Richardson plot with a temperature-dependent barrier: a wrong reading of the slope and its repair

When a Schottky barrier changes linearly with temperature, φ(T) = φ₀ − αT, its Richardson plot is a straight line whose slope gives the extrapolated value φ₀ and not φ(T). The attempt in section 2 is wrong because it quotes this slope as the room-temperature barrier.

1. Premises, conventions and data

The contact is a model of Pt on n-type silicon between 200 K and 350 K, and room temperature means Tr = 300 K. The symbol q is the positive elementary charge, k is the Boltzmann constant, and Vt = kT/q is the thermal voltage, equal to 25.85 mV at Tr. The barrier φ is given in volts: qφ is the energy from the Fermi level of the metal up to the conduction-band edge of the silicon at the interface. The applied voltage V is positive when the metal is positive, which is the forward direction.

The current is taken to flow by thermionic emission over a barrier that is uniform across the contact area S, independent of bias and large compared with Vt. The model has no series resistance, tunnelling, leakage or image-force lowering, and its Richardson constant A* does not depend on temperature. Under these premises the thermionic-emission law gives the current I and the saturation current Is as

I = Is [exp(V/Vt) − 1],   (1)

Is = S A* T² exp(−qφ/(kT)).   (2)

By (1), a forward reading of I and V at each temperature determines Is at that temperature. Within the temperature window the barrier is taken to be

φ(T) = φ₀ − αT,   (3)

so a positive α means a barrier that falls on heating.

The assumed parameters are φ₀ = 0.90 V, α = 0.2 mV/K, A* = 110 A/(cm² K²) and S = 0.01 cm². Every result that rests on them belongs to the model and is not a measured property of Pt on silicon.

The Richardson plot shows y against x, where

x = 1/T,   y = ln[Is/(S T² A₁)].   (4)

The unit A₁ = 1 A/(cm² K²) makes the argument of the logarithm dimensionless. Plotting ln(Is/T²) in fixed units instead adds a constant to y and leaves the slope unchanged. Equations (2) to (4) generate the following data.

T (K)     x (1/K)     Is (A)     y
200     0.0050000     9.384 × 10⁻¹⁸     -45.199
250     0.0040000     5.035 × 10⁻¹³     -34.755
300     0.0033333     7.660 × 10⁻¹⁰     -27.792
350     0.0028571     1.507 × 10⁻⁷     -22.819

The engineer who analyses the contact is given this table, the area S and the constant A*, but not φ₀ or α. The quantity wanted is the barrier at Tr.

2. The wrong attempt

The following four lines contain a faulty step, and their answer is wrong.

Line W1. Taking the logarithm of (2) gives

y = ln(A*/A₁) − (q/k) φ x.

Line W2. The slopes between neighbouring points of the table, from cold to hot, are −10444 K, −10444 K and −10444 K. They agree, so the points lie on one line y = b + mx. A least-squares fit gives the slope m = −10444 K and the intercept b = 7.021.

Line W3. Differentiating W1 with respect to x gives

dy/dx = −qφ/k.

Line W4. The temperature Tr lies inside the window, and the slope there is m. The room-temperature barrier is therefore

φ(Tr) = −km/q = 0.900 V.   (wrong)

3. The symptom

A barrier extracted from (2) has to return the data when it is put back into (2). With the barrier of W4 and the known S and A*, the saturation current at Tr comes out as 7.52 × 10⁻¹¹ A. The table has 7.66 × 10⁻¹⁰ A, which is larger by a factor of 10.2. The answer fails to reproduce the very point for which it was quoted.

The same discrepancy appears in the intercept, which the attempt computed and then left unused. If φ were a constant, W1 would make the intercept ln(A*/A₁) = 4.700, whereas the fit gave 7.021. Define the apparent Richardson constant by

Aapp = A₁ exp(b).

Its value is 1120 A/(cm² K²), or 10.2 times A*. To blame this on the geometry, one would need a circular contact whose true diameter is 3.19 times the stated one.

A third view comes from solving (2) for the barrier at each temperature separately:

φ = Vt ln(S A* T²/Is).   (5)

From cold to hot, the four rows give 0.860 V, 0.850 V, 0.840 V and 0.830 V. These values drift with temperature, and all of them lie below the answer of W4. That answer is therefore not even an average of the barrier over the window.

The temperature dependence of the mismatch points to its cause. The ratio of the tabulated current to the current predicted from W4 is 10.2 at 200 K and 10.2 at 350 K. By (2), a barrier that is too high by Δφ produces the ratio exp(qΔφ/(kT)). For this ratio to be the same at every temperature, Δφ has to be proportional to T.

4. The faulty line

Line W1 holds for any function φ(T), since it is (2) rewritten. Line W2 is arithmetic on the data. The fault is in W3, which treats φ as a constant during the differentiation although φ depends on T and hence on x. Line W4 inherits the fault.

Since T = 1/x, we have dT/dx = −T². The product rule and the chain rule applied to W1 give

dy/dx = −(q/k) [φ + x (dφ/dT)(dT/dx)]

      = −(q/k) [φ − T dφ/dT].   (6)

Line W3 lost the term T dφ/dT. The bracket in (6) has a geometric meaning: draw the tangent to the curve φ(T) at the temperature T, follow it back to T = 0, and read its height there. The local slope of a Richardson plot measures this extrapolated height, which differs from the barrier at T wherever dφ/dT is not zero.

The straightness found in W2 does not rescue the attempt. The derivative of the bracket in (6) with respect to T is −T d²φ/dT², and d/dx = −T² d/dT, so

d²y/dx² = −(q/k) T³ d²φ/dT².   (7)

A barrier that is linear in T therefore gives a straight plot. Conversely, a plot that is straight throughout the window requires d²φ/dT² = 0 there, which allows any value of α. The curvature of the plot responds to the curvature of φ(T) and is blind to its linear term. The residuals of a straight-line fit vanish for the model data, so they cannot reveal the slip.

5. The mended derivation

Insert the barrier (3) into the exponent of (2) before taking any slope:

−qφ(T)/(kT) = −qφ₀/(kT) + qα/k.

The temperature cancels in the second term. That term is a pure number and multiplies the prefactor:

Is = S A* exp(qα/k) T² exp(−qφ₀/(kT)).   (8)

In the coordinates (4) this reads

y = [ln(A*/A₁) + qα/k] − (qφ₀/k) x.   (9)

Equation (9) is a straight line for either sign of α. Comparing it with y = b + mx gives the meaning of the two fitted numbers:

φ₀ = −km/q,   (10)

Aapp = A* exp(qα/k).   (11)

Equation (10) agrees with the general slope (6), because for a linear barrier φ − T dφ/dT = φ₀ − αT + αT = φ₀. Equation (11) explains the symptom: the model has qα/k = 2.32, and exp(qα/k) = 10.2 is the factor found in section 3. A barrier that falls on heating makes Aapp larger than A*, and one that rises on heating makes it smaller.

When S and A* are known independently, (11) can be solved for the temperature coefficient, and (3) then gives the barrier anywhere in the window:

α = (k/q) ln(Aapp/A*),   (12)

φ(T) = −km/q − (kT/q) ln(Aapp/A*).   (13)

The fit of W2 thus yields φ₀ = 0.900 V from its slope and α = 0.200 mV/K from its intercept. The mended answer is

φ(Tr) = 0.900 V − 0.060 V = 0.840 V.

Put back into (2), this barrier gives Is = 7.66 × 10⁻¹⁰ A at Tr, in agreement with the table. It also equals the single-temperature value from (5).

The value φ₀ is an extrapolation and need not be the barrier at absolute zero. Equation (3) was assumed between 200 K and 350 K, and (2) involves the barrier at the temperature of the reading alone. Two barriers that coincide inside the window and differ below it give the same table, the same slope and the same φ₀, while their values at T = 0 can differ.

Temperature runs along the horizontal axis of the figure, which shows the barrier (3) for φ₀ = 0.90 V and α = 0.2 mV/K, continued outside the window, together with the four values from (5). The line passes through all four points but reaches the slope reading of 0.900 V only at T = 0, where it is an extrapolation. The gap between the two grows as αT and is 60 mV at Tr.

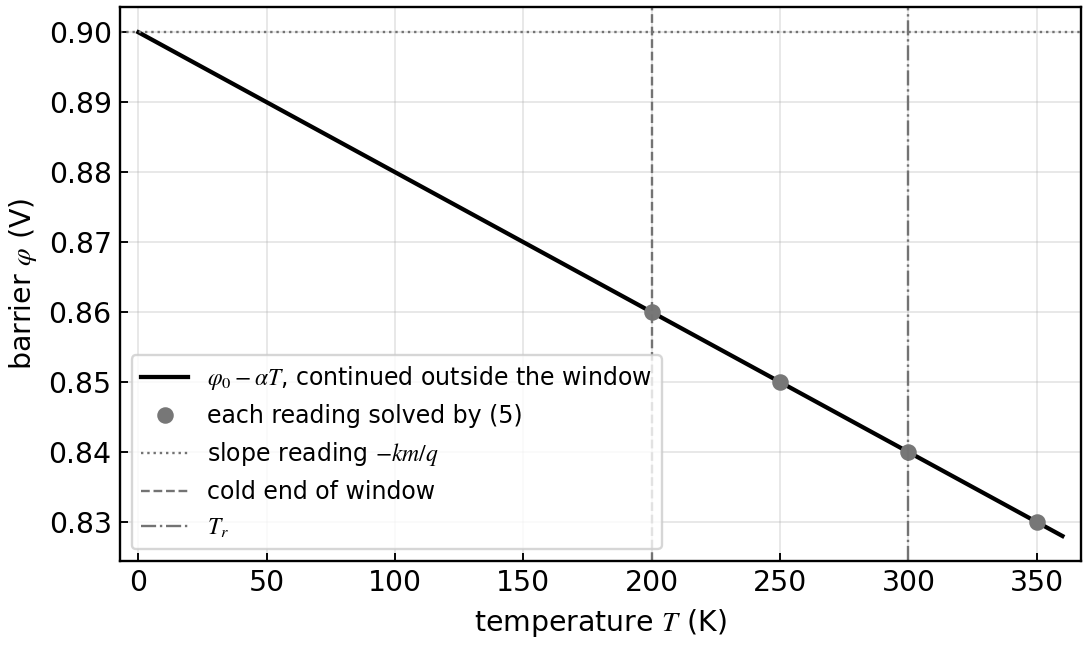

6. Separating the temperature coefficient from the Richardson constant

Equation (12) needs A* as an input, and the current data cannot supply it. For any constant δ with the unit of α, make the replacements

α → α − δ,   A* → A* exp(qδ/k).

The product A* exp(qα/k) is unchanged, so by (8) and (1) every current at every voltage and temperature in the window is unchanged. The choice δ = α produces a rival description with a constant barrier of 0.900 V and a Richardson constant equal to Aapp. No number of additional current readings can distinguish this rival from the original model.

An error in the prefactor carries over to the mended barrier in a way that follows from (5). If the product S A* used in the analysis is too large by a factor f, the barrier comes out too high by Vt ln f. For f = 2 this is 17.9 mV at Tr. At f = exp(qα/k) it equals αTr, and the analysis returns the wrong answer of W4.

A capacitance measurement separates the two descriptions, because A* does not enter it. Take uniform, fully ionised donors of assumed density Nd = 10¹⁶ cm⁻³ and an assumed conduction-band effective density of states Nc = 3 × 10¹⁹ cm⁻³ at Tr. The permittivity is ε = εr ε₀, where ε₀ is the vacuum permittivity and εr = 11.7 is the compiled value for silicon (Ioffe Institute). The electrons obey Boltzmann statistics with the Fermi level of the bulk, holes and interface states contribute no charge, and the barrier is the same one that controls the current.

In the bulk, the conduction-band edge lies above the Fermi level by qξ, where

ξ = Vt ln(Nc/Nd) = 0.2070 V.

The band bending at the interface is then ψ = φ − ξ − V. Let u be the local band bending at depth z, equal to ψ at the interface and zero in the bulk. Poisson's equation is

ε d²u/dz² = qNd [1 − exp(−u/Vt)].

Multiply by du/dz and integrate from the bulk, where the field vanishes, to the interface. By Gauss's law the space charge per unit area is Q = ε|du/dz| at the interface, so

Q² = 2qεNd [ψ − Vt + Vt exp(−ψ/Vt)].   (14)

The small-signal capacitance is

C = S dQ/dψ = S qεNd [1 − exp(−ψ/Vt)]/Q.   (15)

In the model at Tr, exp(−ψ/Vt) is 2.3 × 10⁻¹¹ at zero bias and smaller in reverse bias. Dropping it from (14) and (15) leaves

1/C² = 2(Vi − V)/(qεNd S²),   with Vi = φ − ξ − Vt.   (16)

A plot of 1/C² against V is thus a line that meets the voltage axis at Vi, and the barrier at the temperature of the measurement is

φ = Vi + ξ + Vt.   (17)

For the model contact, (14) and (15) give Ca = 369.7 pF at zero bias and Cb = 178.4 pF at V = −VR, with the reverse voltage VR = 2 V. The line (16) through these two points has

Vi = VR Cb²/(Ca² − Cb²) = 0.6072 V,

and (17) gives φ(Tr) = 0.840 V. This confirms the mended answer. The rival description, with its higher barrier at Tr, would have a zero-bias capacitance of 352.7 pF and is ruled out.

Combining the two measurements removes the need to know A* beforehand. The Richardson slope and the capacitance barrier give α = [φ₀ − φ(Tr)]/Tr = 0.200 mV/K. Equation (11) then gives A* = Aapp exp(−qα/k) = 110 A/(cm² K²), which recovers the assumed value.

7. The size of the error

Quoting the slope as the barrier at a temperature T overstates that barrier by

Δφ = φ₀ − φ(T) = αT.   (18)

The model contact has the following errors across the window, with the percentage referred to the true barrier.

T (K)     true φ (V)     quoted φ (V)     Δφ (mV)     error (%)
200     0.860     0.900     40     4.7
250     0.850     0.900     50     5.9
300     0.840     0.900     60     7.1
350     0.830     0.900     70     8.4

At room temperature the error is 60 mV, or 2.32 thermal voltages. Narrowing the window around Tr does not reduce it, because (9) has the same slope everywhere.

Saturation current. Using φ₀ together with the true A* makes Is too small by the factor exp(qα/k) = 10.2 at every temperature in the window. The pair φ(T) and A* reproduces the currents by (2), and the pair φ₀ and Aapp reproduces them by (8). The error in the current arises when a device model takes its barrier from the second pair and its Richardson constant from the first.

Contact resistance. The zero-bias specific contact resistance is ρc = S/(dI/dV) at V = 0. Equations (1) and (2) give

ρc = [k/(q A* T)] exp(qφ/(kT)).   (19)

Its true value at Tr is 3.37 × 10⁵ Ω cm². The wrong barrier gives 3.44 × 10⁶ Ω cm², too large by the same factor exp(qα/k).

Forward voltage. Solving (1) for the voltage gives V = Vt ln(1 + I/Is). At a current of 10⁻⁵ A and at Tr, the true voltage is 0.245 V and the wrong barrier predicts 0.305 V. For I much larger than Is, the difference tends to Vt times qα/k, which is αT, so the barrier error passes in full into the forward voltage.

Hole barrier. The energy from the valence-band edge at the interface up to the Fermi level is qφp = Eg − qφ, where Eg is the band gap. With the compiled silicon value Eg = 1.12 eV at Tr (Wing 2021), the model has φp = 0.280 V. The wrong barrier gives 0.220 V, which is too low by 21 %.

Comparison of two contacts. Take a second model contact with the same S and A* and an assumed constant barrier of 0.85 V. Judged by the Richardson slopes, the first contact has the higher barrier by 50 mV and should carry 0.145 times the saturation current of the second at Tr. In fact the two barriers cross at 250 K, and at Tr the first is lower by 10 mV and carries 1.47 times the saturation current of the second. The slip reverses the ranking of the two contacts.

Dependence on the assumed coefficient. By (11) and (18), neither the barrier error nor the factor Aapp/A* depends on φ₀. The next table gives both for the model's α and for three other assumed values.

α (mV/K)     Δφ at Tr (mV)     Aapp/A*
−0.1     -30     0.313
0.1     30     3.19
0.2     60     10.2
0.3     90     32.5

Eliminating α between (12) and (18) turns the intercept into a direct measure of the error:

Δφ = Vt ln(Aapp/A*).   (20)

For the slope to give the room-temperature barrier within a tolerance of 10 mV, |α| must not exceed 0.033 mV/K. Equivalently, Aapp/A* must lie between 0.679 and 1.47. The model contact, with a ratio of 10.2, fails this test.

Under the premises of section 1, the correct report for this contact is an extrapolated barrier φ₀ = 0.900 V, a temperature coefficient α = 0.200 mV/K between 200 K and 350 K, and a room-temperature barrier of 0.840 V.